\section*{Exclusion in a blocked channel: spin chains, limits and scaling}

\subsection*{Problem}

A model memory oxide is crossed by a single-file Li$^+$ channel of $L$ sites with spacing $a$, blocked at both ends. It holds $N$ ions of charge $e_0$, with $1\le N\le L-1$. Their sole interaction is exclusion, $n_i\in\{0,1\}$. In a uniform field $E\ge0$ an ion hops to an empty neighbouring site at rate $p$ (right) or $q$ (left), where
\begin{equation}
p=De^{\varepsilon/2},\qquad q=De^{-\varepsilon/2},\qquad \varepsilon=\frac{e_0Ea}{k_BT},
\end{equation}
and the rate $D=\sqrt{pq}$ is independent of the field. Map the process onto a spin chain. Find the gap $\lambda$ (the smallest nonzero decay rate), its limits and crossovers, and the relaxation time $\tau=1/\lambda$.

\subsection*{1. Dimensional analysis}

The master equation contains one rate and three pure numbers, so $\lambda=Df(\varepsilon,L,N)$. A free ion has zero-field diffusivity $Da^2$ and drift velocity $v=a(p-q)=2Da\sinh(\varepsilon/2)$. For small $\varepsilon$, the ratio of the diffusion time $L^2/D$ to the drift time $La/v$ tends to the P\'eclet number
\begin{equation}
\mathrm{Pe}\equiv\varepsilon L=\frac{e_0V}{k_BT},\qquad V\equiv ELa .
\end{equation}
The dynamic exponent $z$ is defined by $\lambda\propto L^{-z}$ at large $L$.

\subsection*{2. Zero field: the Heisenberg chain}

Write $\dot P=-HP$ for the column of configuration probabilities, with $H=\sum_i h_i$. The term $h_i$ of bond $(i,i+1)$ annihilates $11$ and $00$, and in the basis $(10,01)$ it is
\begin{equation}
h_i=\begin{pmatrix}p&-q\\-p&q\end{pmatrix}.
\end{equation}
Introduce dimensionless spins $1/2$ with $S_i^z=n_i-1/2$. For $p=q=D$, $h_i=D(1-\Pi_i)$, where $\Pi_i=\frac12+2\,\mathbf S_i\cdot\mathbf S_{i+1}$ exchanges the two sites. Hence
\begin{equation}
H=D\sum_i\left(\tfrac12-2\,\mathbf S_i\cdot\mathbf S_{i+1}\right).
\end{equation}
On a ring of $L\ge3$ sites, a one-particle plane wave with wave number $k$, a multiple of $2\pi/L$, decays at rate $2D(1-\cos k)$. By the Caputo--Liggett--Richthammer theorem, symmetric exclusion on a finite connected graph has the one-particle gap for $1\le N\le L-1$. Therefore
\begin{equation}\label{ring}
\lambda_{\rm ring}=2D\left(1-\cos\frac{2\pi}{L}\right)=\frac{4\pi^2D}{L^2}\left[1-\frac{\pi^2}{3L^2}+O(L^{-4})\right],\qquad z=2 .
\end{equation}

\subsection*{3. Blocked channel: the XXZ chain}

A right hop raises $X=\sum_i i\,n_i$ by one. Detailed balance thus gives the blocking measure
\begin{equation}\label{block}
P_{\rm st}\propto(p/q)^X=e^{\varepsilon X}.
\end{equation}
Put $Q=\sqrt{p/q}$ and $\tilde H=Q^{-X}HQ^{X}$. This similarity keeps the diagonal of $h_i$ and turns both off-diagonal entries into $-D$. The diagonal equals $(p+q)(\frac14-S_i^zS_{i+1}^z)+\frac12(p-q)(S_i^z-S_{i+1}^z)$, whose second part telescopes:
\begin{equation}
\tilde H=-2D\sum_{i=1}^{L-1}\left[S_i^xS_{i+1}^x+S_i^yS_{i+1}^y+\Delta\left(S_i^zS_{i+1}^z-\tfrac14\right)\right]+\frac{p-q}{2}\left(S_1^z-S_L^z\right),
\end{equation}
\begin{equation}
\Delta=\frac{p+q}{2\sqrt{pq}}=\frac{Q+Q^{-1}}{2}=\cosh\frac{\varepsilon}{2}.
\end{equation}
Each bond term commutes with the total $S^z$, with
\begin{equation}
S_Q^+=\sum_i Q^{-\sum_{j<i}S_j^z}\,S_i^+\,Q^{\sum_{j>i}S_j^z},
\end{equation}
and with its transpose. Indeed, on two sites $S_Q^+$ takes $00$ to the one-particle zero mode, takes that mode to $11$, and annihilates the decaying mode. These operators generate the quantum algebra $U_Q(su_2)$.

\subsection*{4. The gap}

Let $m_j=\sum_{i\le j}n_i$ and $u_j=e^{\varepsilon(m_j-j/2)}$. Hops across bond $(j,j+1)$ change $u_j$ at the mean rate $(q-p)u_j$ in state $10$, $(p-q)u_j$ in state $01$, and zero otherwise. All four cases are contained in
\begin{equation}
\frac{d\langle u_j\rangle}{dt}=D\langle u_{j-1}+u_{j+1}\rangle-(p+q)\langle u_j\rangle ,
\end{equation}
with $u_0$ and $u_L$ fixed. Differences of solutions have modes $\sin(\pi lj/L)$, $l=1,\dots,L-1$, with rates $\lambda_l=p+q-2D\cos(\pi l/L)$.

To exclude slower modes, drive all initial states with the same Poisson clocks, one per bond and direction. An ordering $m_j\ge m_j'$ for all $j$ persists: where $m_j=m_j'$, a right hop of the upper copy or a left hop of the lower copy is open to both. Every copy therefore stays between those started packed to the left ($u$) and to the right ($u'$).

For $\varepsilon>0$, the sum $\sum_j\sin(\pi j/L)(u_j-u_j')$ vanishes once these two have merged and exceeds a positive constant before. Its mean decays as $e^{-\lambda_1t}$, so $\lambda_1$ is an eigenvalue. By Markov's inequality, the probability of not having merged is at most a constant times $e^{-\lambda_1t}$, so no mode is slower. Thus
\begin{equation}\label{gap}
\lambda=p+q-2\sqrt{pq}\cos\frac{\pi}{L}=4D\left[\sinh^2\frac{\varepsilon}{4}+\sin^2\frac{\pi}{2L}\right],
\end{equation}
independent of $N$ and, by continuity, valid at $\varepsilon=0$.

\subsection*{5. Limits and crossovers}

Expanding \eqref{gap} at fixed Pe gives the scaling form
\begin{equation}\label{scale}
\frac{\lambda L^2}{D}=\pi^2+\frac{\mathrm{Pe}^2}{4}+\frac{1}{L^2}\left(\frac{\mathrm{Pe}^4}{192}-\frac{\pi^4}{12}\right)+O(L^{-4}).
\end{equation}

\emph{Diffusive regime}, $\mathrm{Pe}\ll2\pi$ and $L\gg1$:
\begin{equation}\label{weak}
\lambda=\frac{\pi^2D}{L^2}\left[1+\left(\frac{\mathrm{Pe}}{2\pi}\right)^2-\frac{\pi^2}{12L^2}+\dots\right].
\end{equation}
At zero field $\lambda_{\rm ring}/\lambda=4\cos^2(\pi/2L)$, which tends to $4$.

\emph{Drift regime}, $2\pi\ll\mathrm{Pe}\ll L$:
\begin{equation}\label{drift}
\lambda=\frac{D\varepsilon^2}{4}\left[1+\left(\frac{2\pi}{\mathrm{Pe}}\right)^2+\frac{\varepsilon^2}{48}+\dots\right].
\end{equation}
To leading order this is $v^2/(4Da^2)$, which does not contain the length.

\emph{Strong field}, $e^{\varepsilon/2}\gg1$. Factoring $p$ out of \eqref{gap} gives
\begin{equation}\label{strong}
\lambda=p\left[1-2e^{-\varepsilon/2}\cos\frac{\pi}{L}+e^{-\varepsilon}\right],
\end{equation}
so $\tau$ approaches the waiting time $1/p$ of one forward hop.

Define the first crossover by equality of the two terms in the bracket of \eqref{gap}:
\begin{equation}
\varepsilon_c=4\,\mathrm{arsinh}\left(\sin\frac{\pi}{2L}\right)=\frac{2\pi}{L}\left[1-\frac{\pi^2}{12L^2}+O(L^{-4})\right].
\end{equation}
The corresponding voltage tends to $2\pi k_BT/e_0$ at large $L$. Define the second crossover by equal magnitudes of the leading corrections in \eqref{drift} and \eqref{strong} at $L\to\infty$. Then $\varepsilon_*^2/48=2e^{-\varepsilon_*/2}$, with root $\varepsilon_*$ = 3.79.

\emph{Length.} The shortest channel, $L=2$, has $\lambda=p+q$. For long channels at fixed $\varepsilon>0$,
\begin{equation}
\lambda=2D(\Delta-1)+\frac{\pi^2D}{L^2}+O(L^{-4}).
\end{equation}
The anisotropy $\Delta>1$ keeps the gap open. For $\varepsilon\ll1$ the scaling changes from $z=2$ to $z=0$ near $L=2\pi/\varepsilon$.

Both crossovers appear when the gap \eqref{gap} is plotted as $\lambda/D$ against $\varepsilon$, here for $L$ = 20, 100 and 500 at any filling. Each curve leaves its diffusive plateau $\pi^2/L^2$ near $\varepsilon_c\approx2\pi/L$ and joins the drift line $\varepsilon^2/4$, which does not contain the length. Around $\varepsilon_*$ = 3.79 the merged curves bend above this line, toward the strong-field limit $p/D=e^{\varepsilon/2}$.

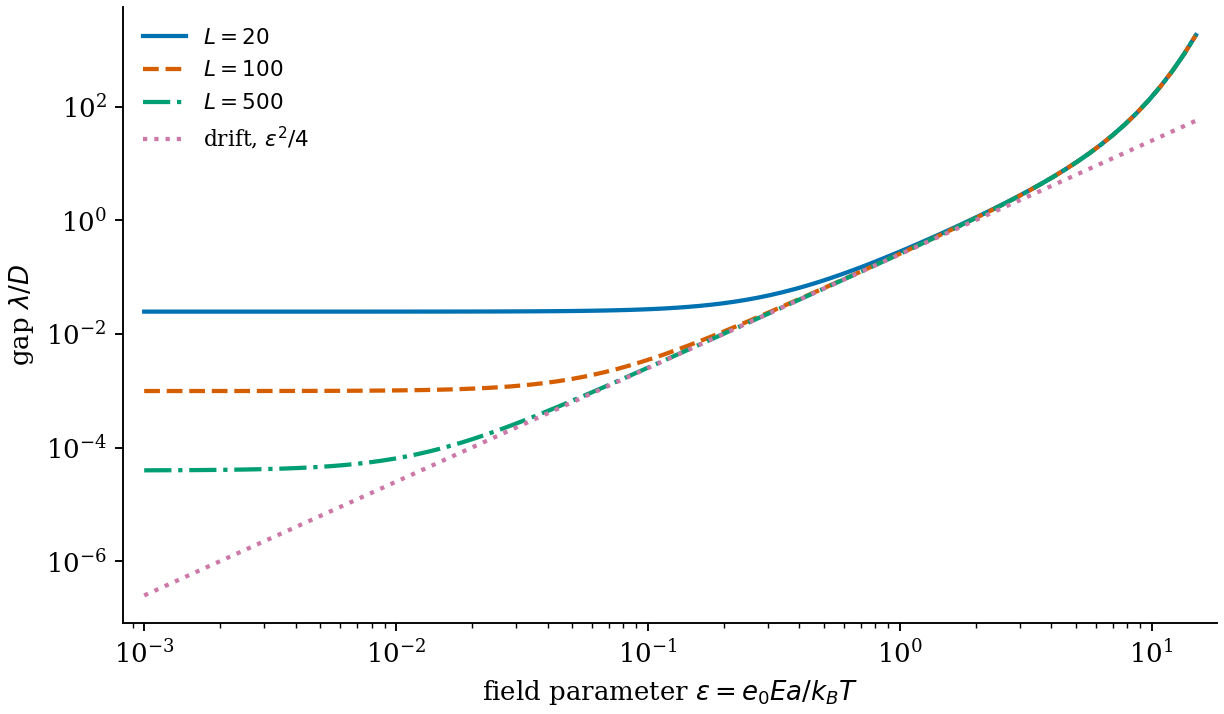

\subsection*{6. Profile and filling}

Summing \eqref{block} over $N$ with weights $e^{\varepsilon(X-\mu N)}$ gives independent sites with the Fermi profile
\begin{equation}
\langle n_i\rangle_\mu=\frac{1}{1+e^{-\varepsilon(i-\mu)}},
\end{equation}
where $\mu$ locates the wall. Conditioning on $N$ restores \eqref{block}. The wall width $a/\varepsilon$ equals the channel length at $\mathrm{Pe}=1$ and the spacing at $\varepsilon=1$.

At fixed filling $\rho=N/L$ and zero field, $n_i$ has variance $\rho(1-\rho)$, and distinct sites have covariance $-\rho(1-\rho)/(L-1)$. Since $\partial_\varepsilon\langle n_i\rangle=\mathrm{Cov}(n_i,X)$,
\begin{equation}
\langle n_i\rangle=\rho+\varepsilon\rho(1-\rho)\frac{L}{L-1}\left(i-\frac{L+1}{2}\right)+O(\varepsilon^2).
\end{equation}
The response is proportional to $\rho$ in a dilute channel and to $1-\rho$ in a nearly full one. At large $\varepsilon$ the right-packed state has probability $1-e^{-\varepsilon}+O(e^{-2\varepsilon})$, because a single configuration lies one hop away.

The filling also bounds the transit time. The number $b$ of $10$ bonds is at most $M=\min(N,L-N)$, and there are $b-n_1+n_L$ bonds of type $01$. Hence $d\langle X\rangle/dt=(p-q)\langle b\rangle+q\langle n_1-n_L\rangle\le(p-q)M+q$. Starting packed to the left, $\langle X\rangle$ needs a time
\begin{equation}\label{transit}
t_{1/2}\ge\frac{N(L-N)}{2[(p-q)M+q]}
\end{equation}
to cover half its range $N(L-N)$. At fixed $\rho$ and $\varepsilon>0$ this bound grows in proportion to $L$, while $\tau$ saturates.

\subsection*{7. Numbers}

Take $L$ = 100, $N$ = 50 and $T$ = 300 K, with assumed model parameters $a$ = 0.3 nm and $D$ = 1000 s$^{-1}$. At zero field the model has $\tau$ = 1013 ms, against 253.4 ms for the ring \eqref{ring}. The crossovers lie at $V_c$ = 0.162 V and $V_*$ = 9.81 V.

The table compares \eqref{gap} with the leading term and the corrected form of each regime. The corrected forms keep the displayed terms of \eqref{weak} and \eqref{drift}, and the first two of \eqref{strong}.

\begin{center}
\begin{tabular}{lccccc}
Regime & $V$ (V) & Pe & $\tau$ (ms) & leading (ms) & corrected (ms)\\
\hline
Diffusive & 0.05 & 1.93 & 925.6 & 1013 & 925.6\\
Drift & 1 & 38.7 & 25.97 & 26.73 & 25.97\\
Strong field & 20 & 774 & 0.02180 & 0.02090 & 0.02181
\end{tabular}
\end{center}

Each corrected value agrees with \eqref{gap} to one part in a thousand. At 1 V the anisotropy is $\Delta$ = 1.019 and the wall width is 0.776 nm. There \eqref{transit} requires at least 61.6 ms, so the transit from the left-packed state takes longer than the relaxation time of 26.0 ms.